Zone-boundary magnon dispersion from ring exchange

1. The model and the result

Take a model oxide sheet: a square lattice with one orbital per site and, on average, one electron per orbital, at zero temperature. An electron hops to any of the four nearest sites with amplitude −t, and two electrons on the same site cost the Coulomb energy U > 0. This is the half-filled Hubbard model,

H = −t Σ_bonds Σ_σ (c†ᵢσ cⱼσ + c†ⱼσ cᵢσ) + U Σᵢ nᵢ↑ nᵢ↓.   (1)

Here c†ᵢσ creates an electron of spin σ on site i, nᵢσ counts such electrons, and each bond appears once. Lengths are in units of the lattice constant and spins in units of ħ.

For U ≫ t the low-energy states have one electron per site. The sheet is then a Mott insulator, whose remaining freedom is the direction of each spin. We take as a premise that the spins order in a checkerboard (Néel) pattern, up on sublattice A and down on sublattice B. A magnon is a quantum of small transverse oscillation of this pattern, with wave vector q and energy E(q).

The checkerboard doubles the unit cell, so the magnetic Brillouin zone is the square |qx| + |qy| ≤ π. We follow its boundary with one parameter κ,

q = (π − κ, κ),   0 ≤ κ ≤ π/2,   (2)

from the corner (π,0) to the edge midpoint (π/2,π/2). On this line the function γ = (cos qx + cos qy)/2 vanishes.

With the abbreviation w = t⁴/U³, the result to be derived is

δE = E(π,0) − E(π/2,π/2) = 2Zc(J′ + Jc/4) = (3/5) Zc Jc = 48 Zc w.   (3)

Jc is the four-spin ring exchange, and J′ is the common value of the second- and third-neighbour exchange. Zc is a scale factor, taken to be independent of q, that multiplies every magnon energy. It is an input: the linearised theories below correspond to Zc = 1, and both derivations are written for that value.

2. First route: spin Hamiltonian and linear spin waves

Step 1. Eliminate the charge motion.

Degenerate perturbation theory in t/U replaces (1) by an operator acting on the spins. Each term comes from a sequence of hops that begins and ends with one electron per site. The number of hops is even, because each hop changes the population of sublattice A by one. We start from Takahashi's fourth-order form of this expansion, a sum over three kinds of connected cluster:

• Each bond ij contributes (4t²/U − 16w)(Sᵢ·Sⱼ − 1/4).
• Each path of two bonds, with end sites i and k, contributes 4w(Sᵢ·Sₖ − 1/4).
• Each elementary square contributes 80wR − 4w Σ Sᵢ·Sⱼ + w, where the sum covers its six pairs of corners.

With the corners numbered 1 to 4 around the square, the ring-exchange operator is

R = (S₁·S₂)(S₃·S₄) + (S₁·S₄)(S₂·S₃) − (S₁·S₃)(S₂·S₄).   (4)

For one isolated square these terms give the ground-state energy −12t²/U + 120w. Direct diagonalisation of (1) on the same four sites at U/t = 300 gives 119.97 for the coefficient of w.

Now collect terms on the infinite lattice. A nearest-neighbour bond borders two squares, which add −8w to its coupling. A diagonal pair terminates two paths and belongs to one square, giving 8w − 4w. A pair two steps apart along an axis terminates one path and belongs to no square. Dropping constants,

H_spin = J₁ Σ₁ Sᵢ·Sⱼ + J₂ Σ₂ Sᵢ·Sⱼ + J₃ Σ₃ Sᵢ·Sⱼ + Jc Σ_squares R,   (5)

J₁ = 4t²/U − 24w,   J₂ = J₃ = J′ = 4w,   Jc = 80w.   (6)

The sums Σ₁, Σ₂ and Σ₃ count each nearest, diagonal and axial second-step pair once.

Step 2. Describe spin deviations by bosons.

Let S± = Sx ± iSy. The Holstein–Primakoff representation introduces a boson bᵢ on each site, whose number Nᵢ = b†ᵢbᵢ measures the deviation from the Néel direction. For spin 1/2, to lowest order,

on A:   Sz = 1/2 − Nᵢ,   S⁺ = bᵢ,   S⁻ = b†ᵢ,
on B:   Sz = −1/2 + Nᵢ,   S⁺ = b†ᵢ,   S⁻ = bᵢ.

Linear spin-wave theory keeps terms with at most two boson operators. Insert these forms in Sᵢ·Sⱼ = SᵢᶻSⱼᶻ + (Sᵢ⁺Sⱼ⁻ + Sᵢ⁻Sⱼ⁺)/2. For sites on opposite sublattices,

Sᵢ·Sⱼ = −1/4 + Xᵢⱼ,   Xᵢⱼ = (Nᵢ + Nⱼ + bᵢbⱼ + b†ᵢb†ⱼ)/2.   (7)

For sites on the same sublattice,

Sᵢ·Sⱼ = 1/4 + Yᵢⱼ,   Yᵢⱼ = (b†ᵢbⱼ + b†ⱼbᵢ − Nᵢ − Nⱼ)/2.   (8)

Thus X creates and destroys pairs of deviations, while Y moves a deviation within its sublattice.

Step 3. Reduce the ring term.

The edges of a square join opposite sublattices, and its diagonals join equal ones. In each product in (4), one factor supplies its constant and the other its quadratic part:

R = 1/16 − (X₁₂ + X₂₃ + X₃₄ + X₁₄)/4 − (Y₁₃ + Y₂₄)/4.   (9)

Each edge belongs to two squares and each diagonal to one. At this order, ring exchange therefore replaces J₁ by J₁ − Jc/2 and J₂ by J₂ − Jc/4.

Step 4. Diagonalise.

Expand bᵢ in plane waves exp(iq·r) over the full zone, −π < qx, qy ≤ π. Each site has four neighbours of each kind. Their phase factors sum to 4γ for nearest neighbours, 4 cos qx cos qy for diagonal neighbours, and 2(cos 2qx + cos 2qy) for third neighbours. Apart from a constant, the Hamiltonian becomes

H₂ = Σ_q { F b†(q)b(q) + (G/2)[b(q)b(−q) + b†(q)b†(−q)] },   (10)

F = 2(J₁ − Jc/2) − 2(J₂ − Jc/4)(1 − cos qx cos qy) − J₃(2 − cos 2qx − cos 2qy),   (11)

G = 2(J₁ − Jc/2)γ.   (12)

The Heisenberg equations of motion couple b(q) to b†(−q) through a 2×2 matrix with rows (F, G) and (−G, −F). Its eigenvalues are ±E, with

E(q) = √(F² − G²).   (13)

The Néel state is stable against these oscillations if F ≥ |G|. The middle term of (11) is non-negative, since J₂ − Jc/4 = −16w. The inequality sin²θ ≤ 2(1 ± cos θ) bounds the last bracket of (11) by 8(1 − |γ|). Hence J₁ − Jc/2 ≥ 4J₃, which is U² ≥ 20t², is sufficient for stability.

Step 5. Go to the zone boundary.

On the line (2), G = 0 and E = F. There 1 − cos qx cos qy = 2 − sin²κ and 2 − cos 2qx − cos 2qy = 4 sin²κ, so

E = 2J₁ − 4J₂ − 2(Jc/4 + 2J₃ − J₂) sin²κ.   (14)

For the nearest-neighbour model, J₂ = J₃ = Jc = 0, this is the constant 2J₁: its linear spin-wave dispersion is flat along the boundary. In general, subtracting the value at κ = π/2 from that at κ = 0 gives

δE = Jc/2 + 4J₃ − 2J₂.   (15)

With the couplings (6), ring exchange contributes 40w, the third neighbours 16w and the diagonal neighbours −8w. The sum is 2(J′ + Jc/4) = 48w = (3/5)Jc, and multiplication by Zc gives (3). The whole boundary dispersion is

E = 8t²/U − 64w − 48w sin²κ.   (16)

3. Second route: collective mode of a two-band insulator

This route keeps the electrons mobile and uses no spin Hamiltonian. It finds the magnon as a self-sustaining oscillation of the Hartree–Fock field, a method called time-dependent Hartree–Fock theory or the random-phase approximation.

Step 1. Find the bands.

Let the mean spin-up occupation be (1 + m)/2 on A and (1 − m)/2 on B, with the reverse for spin down. Each electron feels U times the mean occupation of the opposite spin. Apart from the constant U/2, a spin-up electron then sees the potential −Δ on A and +Δ on B, where Δ = Um/2. A spin-down electron sees the opposite pattern.

At electron wave vector k, hopping joins the two sublattices with the matrix element ε = −2t(cos kx + cos ky). The resulting 2×2 problem has energies ±ξ, where ξ = √(ε² + Δ²). At half filling the valence band −ξ is full and the conduction band +ξ is empty. Define real amplitudes u and v by

u² = (1 + Δ/ξ)/2,   v² = (1 − Δ/ξ)/2,   uv = −ε/(2ξ).   (17)

The eigenvectors, written as (amplitude on A, amplitude on B), are

spin up:   valence (u, v),   conduction (−v, u),
spin down:   valence (v, u),   conduction (u, −v).

Let ⟨…⟩ denote the average over k in the magnetic zone. Every function averaged below is unchanged by k → k + (π,π), so the full zone gives the same average. The filled states produce m = ⟨u² − v²⟩ = ⟨Δ/ξ⟩. Consistency with Δ = Um/2 requires the gap equation

1/U = ⟨1/(2ξ)⟩.   (18)

Step 2. Tilt the spins.

With S⁺ = c†↑c↓ on each site, the interaction can be written U n↑n↓ = U n↑ − U S⁺S⁻. If the spins tilt, Sᵢ⁺ acquires a mean value sᵢ. The Hartree–Fock Hamiltonian then gains the term −U Σᵢ sᵢSᵢ⁻ and its Hermitian conjugate. These terms flip a spin, so they leave the occupations unchanged to first order in sᵢ.

A magnon is a tilt for which the field Usᵢ induces that same tilt. Take sᵢ equal to s_A or s_B, according to sublattice, times exp(iq·r − iEτ/ħ), where τ is time. Let a prime on ε, ξ, u or v denote its value at k + q, and put Ω = ξ + ξ′.

The field drives two kinds of transition across the gap. The first lifts a spin-up valence electron at k into the spin-down conduction state at k + q. Its amplitude is uu′ on A and −vv′ on B, and its energy denominator is Ω − E. The second lifts a spin-down valence electron at k + q into the spin-up conduction state at k. Its amplitude is −vv′ on A and uu′ on B, and its denominator is Ω + E.

First-order time-dependent perturbation theory gives the response χ as a sum of products of these amplitudes divided by the denominators. The self-consistency conditions are

s_A = U(χ_AA s_A + χ_AB s_B),   s_B = U(χ_AB s_A + χ_BB s_B),   (19)

χ_AA(E) = ⟨u²u′²/(Ω − E) + v²v′²/(Ω + E)⟩,   χ_BB(E) = χ_AA(−E),   (20)

χ_AB(E) = −⟨[εε′/(4ξξ′)] [1/(Ω − E) + 1/(Ω + E)]⟩.   (21)

At q = 0 and E = 0 these give χ_AA − χ_AB = ⟨1/(2ξ)⟩ = 1/U. So s_B = −s_A solves (19): a rigid rotation of the checkerboard costs no energy.

Step 3. Use the symmetry of the boundary.

On the line (2), ε′ = −2t[cos(ky + κ) − cos(kx − κ)]. The change of variables (kx, ky) → (−ky, −kx) leaves ε unchanged and reverses the sign of ε′. It leaves ξ and ξ′ unchanged, so χ_AB equals its own negative and vanishes. The sublattices decouple, and the magnon on A obeys

U χ_AA(E) = 1.   (22)

The equation for B has the same root with E reversed, and describes the partner magnon of opposite spin.

Step 4. Expand for U ≫ t.

Introduce x = ε²/Δ², y = ε′²/Δ² and z = E/(2Δ), each of order t²/U². Through second order in these quantities,

u² = 1 − x/4 + 3x²/16,   u′² = 1 − y/4 + 3y²/16,   v²v′² = xy/16,

Ω/(2Δ) = 1 + (x + y)/4 − (x² + y²)/16.

Substituting in (20) and expanding the denominators gives

2Δχ_AA = ⟨1 + z − (x + y)/2 + 3(x² + y² + xy)/8 − 3(x + y)z/4 + z²⟩.   (23)

To the same order the gap equation reads

2Δ/U = ⟨1 − x/2 + 3x²/8⟩.   (24)

Condition (22) makes (23) and (24) equal. A shift of k does not change an average, so ⟨y⟩ = ⟨x⟩ and ⟨y²⟩ = ⟨x²⟩. Therefore

z = ⟨x⟩/2 − 3(⟨x²⟩ + ⟨xy⟩)/8 + 3⟨x⟩z/2 − z².

The leading solution is z = ⟨x⟩/2. Inserting it in the last two terms yields

z = ⟨x⟩/2 + ⟨x⟩²/2 − 3(⟨x²⟩ + ⟨xy⟩)/8.   (25)

All dependence on q now sits in ⟨xy⟩.

Step 5. Evaluate the averages.

Write the squared hopping energy as a Fourier series,

ε² = t²[4 + 2 cos 2kx + 2 cos 2ky + 4 cos(kx + ky) + 4 cos(kx − ky)].

Its average is ⟨ε²⟩ = 4t². Different harmonics are orthogonal, and each cosine times its shifted copy averages to half the cosine of the shift. Hence

⟨ε²ε′²⟩ = t⁴[16 + 2 cos 2qx + 2 cos 2qy + 16 cos qx cos qy].   (26)

At q = 0 this gives ⟨ε⁴⟩ = 36t⁴. On the boundary it gives t⁴(4 + 8 sin²κ). Equation (25) becomes

E = 4t²/Δ − (14 + 6 sin²κ) t⁴/Δ³.   (27)

From (24), Δ = U/2 − 4t²/U to the order needed. Then 4t²/Δ = 8t²/U + 64w and t⁴/Δ³ = 8w, so

E = 8t²/U − 48w − 48w sin²κ.   (28)

The term of order t²/U is flat along the boundary. The difference between κ = 0 and κ = π/2 is δE = 48w. Multiplying by Zc and expressing w through the definitions (6) gives (3) again.

4. Numbers for the model sheet

Assume t = 0.3 eV and U = 3 eV, which satisfy the stability condition. All values in this section belong to the model with these assumed parameters. Equation (6) gives J₁ = 112.8 meV, J′ = 1.2 meV and Jc = 24 meV.

For Zc = 1, equation (14) gives E(π,0) = 220.8 meV and E(π/2,π/2) = 206.4 meV. Their difference is δE = 14.4 meV. An assumed Zc = 1.2 raises it to 17.3 meV.

Equations (18) and (22) can also be solved numerically, without the expansion of Step 4. For the same t, Zc = 1 and three assumed ratios U/t, the results are:

U/t = 10:   48w = 14.4 meV,   numerical δE = 13.2 meV,   ratio 0.916
U/t = 20:   48w = 1.80 meV,   numerical δE = 1.76 meV,   ratio 0.980
U/t = 40:   48w = 0.225 meV,   numerical δE = 0.224 meV,   ratio 0.995

The ratio of the numerical value to 48w approaches 1 as U/t grows, as (28) requires.

To leading order both routes give δE/E(π,0) = 6t²/U². The factor Zc cancels here, so within the model the relative boundary dispersion fixes U/t.

5. What each route assumes

Both routes assume the Hamiltonian (1), with one orbital, nearest-neighbour hopping and an on-site repulsion. Both assume half filling, zero temperature and Néel order. Both reach the coefficient 48 by stopping a series in t/U at the order t⁴/U³.

The first route expands in t/U first and linearises afterwards. It takes the fourth-order cluster terms as its starting point, and then discards every term with more than two boson operators. The discarded terms include −J₁NᵢNⱼ, which is of order t²/U. Linearisation is therefore a premise separate from U ≫ t, and the flatness of the nearest-neighbour model is a statement within that premise. Equation (15) holds for any couplings in (5) that keep the Néel state stable. The form (3/5)Jc needs in addition 2J₃ − J₂ = Jc/20, which the Hubbard couplings (6) satisfy.

The second route linearises first and expands afterwards. It assumes that the electrons remain in a single Slater determinant, an antisymmetrised product of one-electron states, which follows its own mean field through a small tilt. Within that premise, (18) and (22) need no expansion in t/U. This route uses none of the couplings (6), so it checks the total 48w independently. The division of that total into ring and pair exchange comes from the first route.

The two sets of premises are not equivalent. Equations (16) and (28) have the same κ-dependent term, but their constant terms differ by 16w, which is 4.8 meV for the model sheet. The routes agree on the dispersion along the boundary and differ on its absolute height at order t⁴/U³.

The magnon energy E along the boundary is plotted for t = 0.3 eV, U = 3 eV and Zc = 1: the curves (16) and (28) run parallel, each falling by 14.4 meV from (π,0) to (π/2,π/2), while linear spin waves with J₁ alone stay flat at 2J₁. The two points are the numerical solutions of (18) and (22) at the ends of the line, which differ by the slightly smaller 13.2 meV.

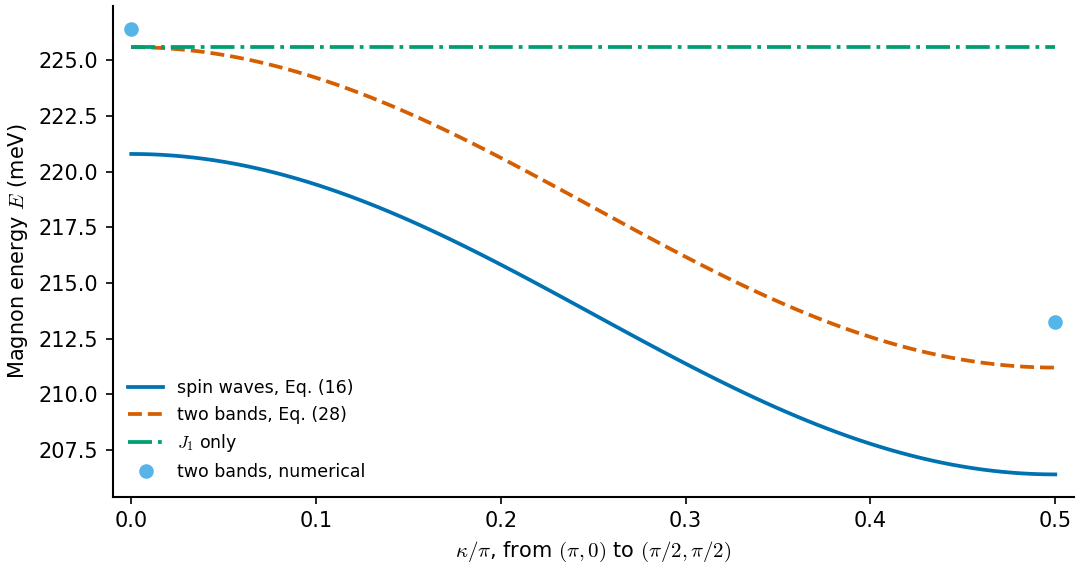

Finally, both routes treat magnons as independent oscillations, and neither determines Zc. Suppose that the energies were scaled by Z₁ at (π,0) and by Z₂ at (π/2,π/2). The difference would then be 48Z₁w + (Z₁ − Z₂)E(π/2,π/2), with E the unscaled energy. For the model sheet of the first route, the second term equals the first when (Z₁ − Z₂)/Z₁ is 7.0 percent. A common factor Zc at the two points is thus a premise of (3) on either route.